\paragraph{The claim, with its symbols.}
An oxide film of uniform thickness $h$ separates a polysilicon layer from a silicon crystal. A hole of radius $r$ runs through the film and is filled with silicon, so that polysilicon and crystal touch inside it. Let $\gamma_i$ be the free energy per area of a silicon--oxide interface and $\gamma_b$ that of the polysilicon--crystal boundary exposed in the hole. Under the premises below, and for $2\gamma_i>\gamma_b$, the hole grows if
\begin{equation}
r>r_c,\qquad r_c=\frac{h\,\gamma_i}{2\gamma_i-\gamma_b}.
\label{claim}
\end{equation}

\paragraph{The premises.}
\begin{enumerate}
\item The temperature is fixed. The energies $\gamma_i>0$ and $\gamma_b\ge 0$ are constants, independent of orientation and curvature, and $\gamma_i$ has the same value on both faces of the film and on the wall of the hole.
\item The hole is an upright circular cylinder. The boundary inside it is a flat disc parallel to the film. Lines where interfaces meet carry no energy of their own.
\item Oxide and silicon neither react nor dissolve in each other, and each keeps its volume. Elastic energy is left out, and the grain boundaries within the polysilicon keep their area and energy.
\item Oxide displaced from the hole spreads evenly over the remaining film. The film belongs to a cell of area $A>\pi r^2$ with one hole, and the limit $A\to\infty$ is taken at fixed $r$. The outer surfaces of the silicon stay flat.
\item The radius follows an overdamped law with a positive mobility, written out below.
\end{enumerate}

\paragraph{Where the displaced oxide goes.}
The hole removes oxide from an area $\pi r^2$, and conservation of volume sets the new thickness $h_r$ of the rest:
\begin{equation}
h_r\,(A-\pi r^2)=hA
\quad\Longrightarrow\quad
h_r=\frac{h}{1-s},\qquad s=\frac{\pi r^2}{A}.
\label{thick}
\end{equation}
The two faces of the film are flat before and after the thickening, so thickening by itself does not change their area. It does lengthen the wall of the hole, and this effect is kept until the limit is taken.

\paragraph{Where the silicon in the hole comes from.}
Hold the lower face of the film in place. The plane of the upper face then rises by $h_r-h$. From (\ref{thick}),
\begin{equation}
A\,(h_r-h)=\pi r^2 h_r .
\label{silicon}
\end{equation}
The left side is the volume swept by that plane, and the right side is the volume of silicon that fills the hole. The two balance, so the outer surfaces stay where they were. Their energy cancels from the comparison, and no work is exchanged with the surroundings through their motion.

\paragraph{Why the disc counts once and the faces count twice.}
Before the hole opens, the area $\pi r^2$ carries two silicon--oxide interfaces, one against the polysilicon and one against the crystal. Afterwards it carries a single boundary between polysilicon and crystal. The exchange on this area therefore changes the free energy by
\begin{equation}
\pi r^2\,(\gamma_b-2\gamma_i).
\label{exchange}
\end{equation}

\paragraph{Why the height of the disc drops out.}
Let the disc lie at height $z$ above the lower face, with $0\le z\le h_r$. The wall below it borders the crystal and the wall above it borders the polysilicon. Their areas add up to
\begin{equation}
2\pi r z+2\pi r(h_r-z)=2\pi r h_r ,
\label{wall}
\end{equation}
and both parts cost $\gamma_i$ per area. The disc has area $\pi r^2$ at every height. The energy thus depends on $r$ but not on $z$.

\paragraph{The full energy balance.}
The intact film has interfacial free energy $2\gamma_iA$. The film with a hole has
\begin{equation}
2\gamma_i(A-\pi r^2)+2\pi r h_r\gamma_i+\pi r^2\gamma_b .
\label{withhole}
\end{equation}
The bulk terms are equal in both states, because the volumes are conserved. Subtracting $2\gamma_iA$ and writing $\Delta=2\gamma_i-\gamma_b$ gives
\begin{equation}
F_A(r)=\frac{2\pi\gamma_i h\,r}{1-s}-\pi\Delta\,r^2 .
\label{FA}
\end{equation}

\paragraph{Differentiate first, then let the film become large.}
The fraction $s$ depends on $r$, with $ds/dr=2s/r$. Hence
\begin{equation}
\frac{d}{dr}\,\frac{r}{1-s}
=\frac{1}{1-s}+\frac{2s}{(1-s)^2}
=\frac{1+s}{(1-s)^2},
\label{dthick}
\end{equation}
and the slope of the energy is
\begin{equation}
\frac{dF_A}{dr}=2\pi\gamma_i h\,\frac{1+s}{(1-s)^2}-2\pi\Delta\,r .
\label{slopeA}
\end{equation}
At fixed $r$ the limit $A\to\infty$ sends $s$ to zero. The extra wall area caused by thickening, $2\pi r h\,s/(1-s)$, vanishes, and so does its derivative. What remains is
\begin{equation}
F(r)=2\pi\gamma_i h\,r-\pi\Delta\,r^2,
\qquad
\frac{dF}{dr}=2\pi\,(\gamma_i h-\Delta\,r).
\label{F}
\end{equation}
Taking the derivative before the limit shows that the slope, which decides about growth, converges as well as the energy.

\paragraph{From a slope to a direction of motion.}
An energy alone does not move a wall. The last premise supplies the link:
\begin{equation}
\frac{dr}{dt}=-M(r)\,\frac{dF}{dr},\qquad M(r)>0 .
\label{motion}
\end{equation}
It makes $dF/dt=-M\,(dF/dr)^2\le 0$, as required for a system at fixed temperature that receives no work. The hole grows exactly when $dF/dr<0$, which by (\ref{F}) means
\begin{equation}
\Delta\,r>\gamma_i h .
\label{ineq}
\end{equation}

\paragraph{Where the condition $2\gamma_i>\gamma_b$ enters.}
If $\Delta>0$, division of (\ref{ineq}) by $\Delta$ keeps the direction of the inequality and yields (\ref{claim}). If $\Delta\le 0$, the left side of (\ref{ineq}) is not positive while the right side is, so a hole of any radius shrinks. The condition is therefore part of the result: without it there is no critical radius.

\paragraph{The same result per length of rim.}
Dividing $-dF/dr$ by the perimeter $2\pi r$ gives the outward driving force per length,
\begin{equation}
f(r)=\Delta-\frac{\gamma_i h}{r}.
\label{force}
\end{equation}
When the radius increases by $dr$, the disc gains the area $2\pi r\,dr$ and the wall gains $2\pi h\,dr$. The gain from the disc is proportional to $r$ and the cost of the wall is not, which is why large holes grow and small ones close.

\paragraph{The critical radius is a maximum of the energy.}
For $\Delta>0$ the second derivative is $d^2F/dr^2=-2\pi\Delta<0$. A hole with $r=r_c$ is in unstable equilibrium: a slightly smaller one shrinks, a slightly larger one grows. The height of the maximum is
\begin{equation}
F(r_c)=\pi\gamma_i h\,r_c=\frac{\pi\gamma_i^2h^2}{2\gamma_i-\gamma_b}.
\label{barrier}
\end{equation}

\paragraph{Growth does not require $F<0$.}
Setting $F=0$ instead of $dF/dr=0$ answers a different question. Since $F(r)=\pi\Delta\,r\,(2r_c-r)$, a hole has less energy than the intact film when $r>2r_c$. Between $r_c$ and $2r_c$ it has more energy than the intact film and still grows, because growth lowers the energy from its present value.

\paragraph{What a finite cell changes.}
For $\Delta>0$ and finite $A$, the same law of motion with $F_A$ in place of $F$ gives the growth condition
\begin{equation}
r>r_c\,\frac{1+s}{(1-s)^2}.
\label{finite}
\end{equation}
For $0<s<1$ the factor exceeds one, since its numerator is above one and its denominator below one. Thickening of the remaining film thus makes growth harder, and $r>r_c$ remains necessary though no longer sufficient.

\paragraph{How the threshold responds to its inputs.}
The radius $r_c$ is proportional to $h$. For $\Delta>0$ its other derivatives are
\begin{equation}
\frac{\partial r_c}{\partial\gamma_b}=\frac{h\gamma_i}{\Delta^2}>0,
\qquad
\frac{\partial r_c}{\partial\gamma_i}=-\frac{h\gamma_b}{\Delta^2}\le 0 .
\label{deriv}
\end{equation}
A costlier polysilicon--crystal boundary raises the threshold. A costlier silicon--oxide interface does not raise it, although it makes the wall more expensive, because it also increases the gain from removing two faces. At $\gamma_b=0$ the threshold takes its smallest value, $h/2$, and it diverges as $\gamma_b\to2\gamma_i$ from below.

\paragraph{Numbers for a bonded interface.}
Take a model polysilicon layer bonded to a silicon crystal through an oxide of thickness $h=3$ nm, in the limit of a large film. The assumed interfacial energies are $\gamma_i=0.6$ J/m$^2$ and $\gamma_b=0.5$ J/m$^2$, so the results are those of the model. Then $\Delta=0.700$ J/m$^2$ is positive, and
\begin{equation}
r_c=2.57\ \mathrm{nm},\qquad
F(r_c)=90.8\ \mathrm{eV}.
\label{numbers}
\end{equation}
Compare two holes. At $r=2$ nm the driving force (\ref{force}) is $f=-0.200$ J/m$^2$, and the hole closes. At $r=4$ nm it is $f=0.250$ J/m$^2$, and the hole grows. The second hole lies below $2r_c=5.14$ nm, so its energy $F=62.7$ eV is still above that of the intact film, yet below the maximum at $r_c$.

The plot below shows $F(r)$ in the limit of a large film, for $h=3$ nm, $\gamma_i=0.6$ J/m$^2$ and $\gamma_b=0.5$ J/m$^2$, with the two holes marked. They lie on opposite sides of the maximum at $r_c$, so going downhill in energy closes the smaller one and widens the larger one. The curve falls below the energy of the intact film only beyond $2r_c$.

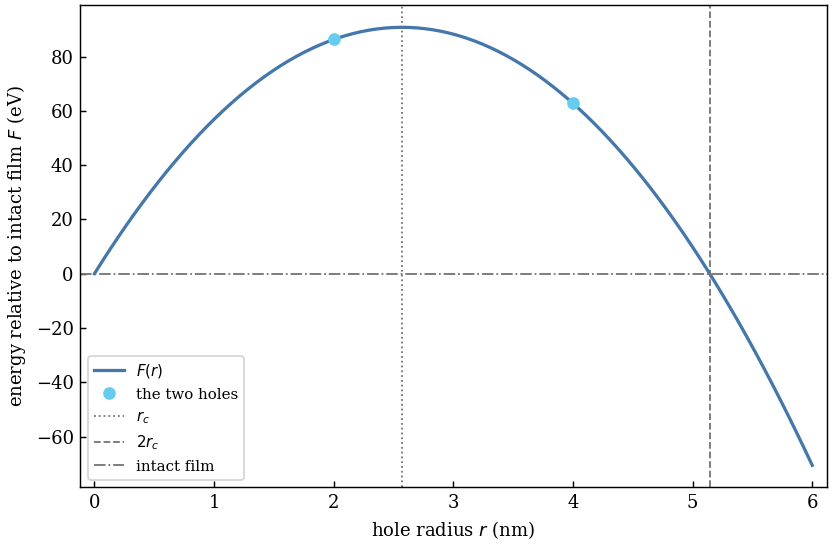

